# Choosing a basis scale for a fixed renormalization routine

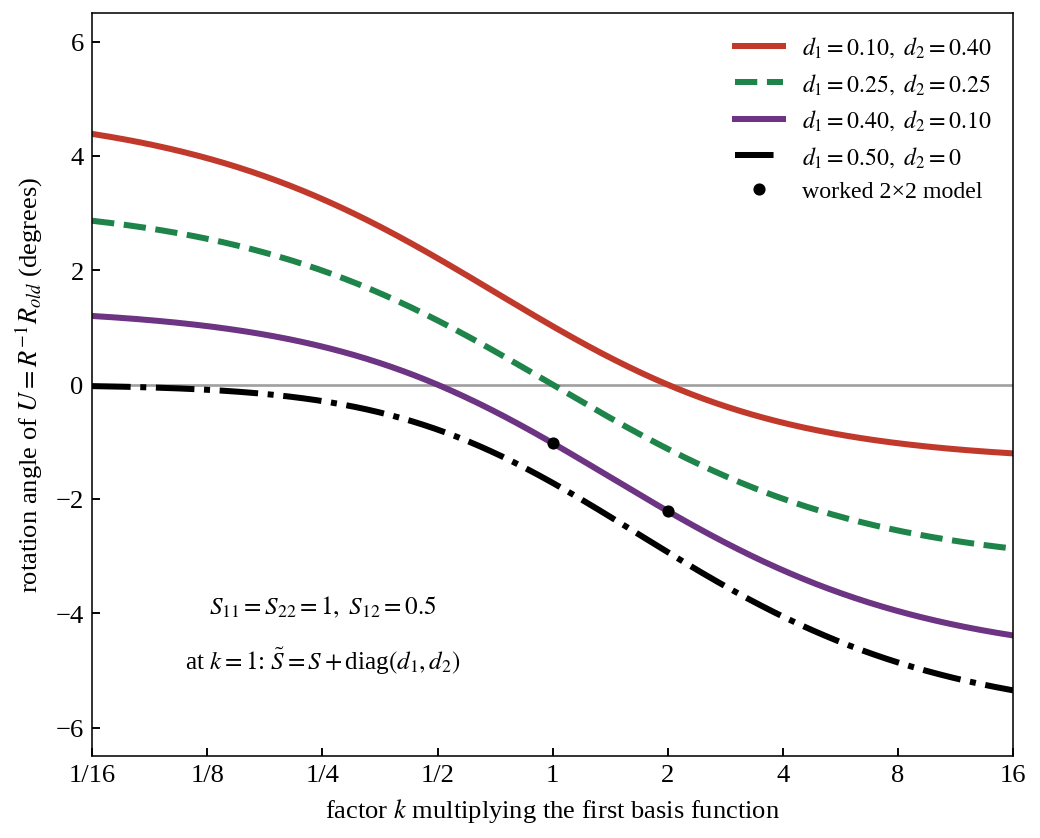

**Need.** A relativistic two-component program has the renormalization $R_{old}=\tilde S^{-1/2}S^{1/2}$ built in. Here $S$ is the overlap matrix of the basis functions, and $\tilde S$ also counts the charge in the small component. The basis-independent choice is $R=(S^{-1}\tilde S)^{-1/2}$. The two differ by a rotation $U$, which leaves one-electron energies alone but can alter many-electron energies if the electron repulsion is not rotated too. You may only multiply the first basis function by $k$. For the two-function model with $d_1=0.10$, $d_2=0.40$, keep the rotation within $\pm0.5^\circ$.

**Design rule.** Rescaling turns the difference $\tilde S-S$ into $\mathrm{diag}(k^2d_1,\,d_2)$. If its two entries are equal, $\tilde S$ is $S$ plus a multiple of the unit matrix. The two matrices then commute, and $R_{old}=R$. The condition is

$$k^2d_1=d_2,\qquad k=\sqrt{d_2/d_1}.$$

Test it on the green and purple curves: compute $k$ from each legend entry, then find where that curve meets the grey line.

**Choice.** For the red curve, $k=\sqrt{0.40/0.10}=2$.

**Margin.** Follow red to $+0.5^\circ$ and $-0.5^\circ$. It stays inside the band from $k\approx1.4$ to $k\approx3.3$, so $k$ may be about 30% too small or 65% too large. The room is greater above because the curve flattens to the right. Normalized functions, $k=1$, miss the specification; red shows by how much.

**New case.** With $d_1=0.05$ and $d_2=0.45$, the rule gives $k=\sqrt9=3$, with no new curve needed.

**Your turn.** For $d_2=0$ the rule demands $k=0$, which would delete the function. No exact setting exists, yet the $0.5^\circ$ specification can still be met. Use the black curve to find the largest $k$ you can allow, then choose a setting that leaves a factor of 2 in hand.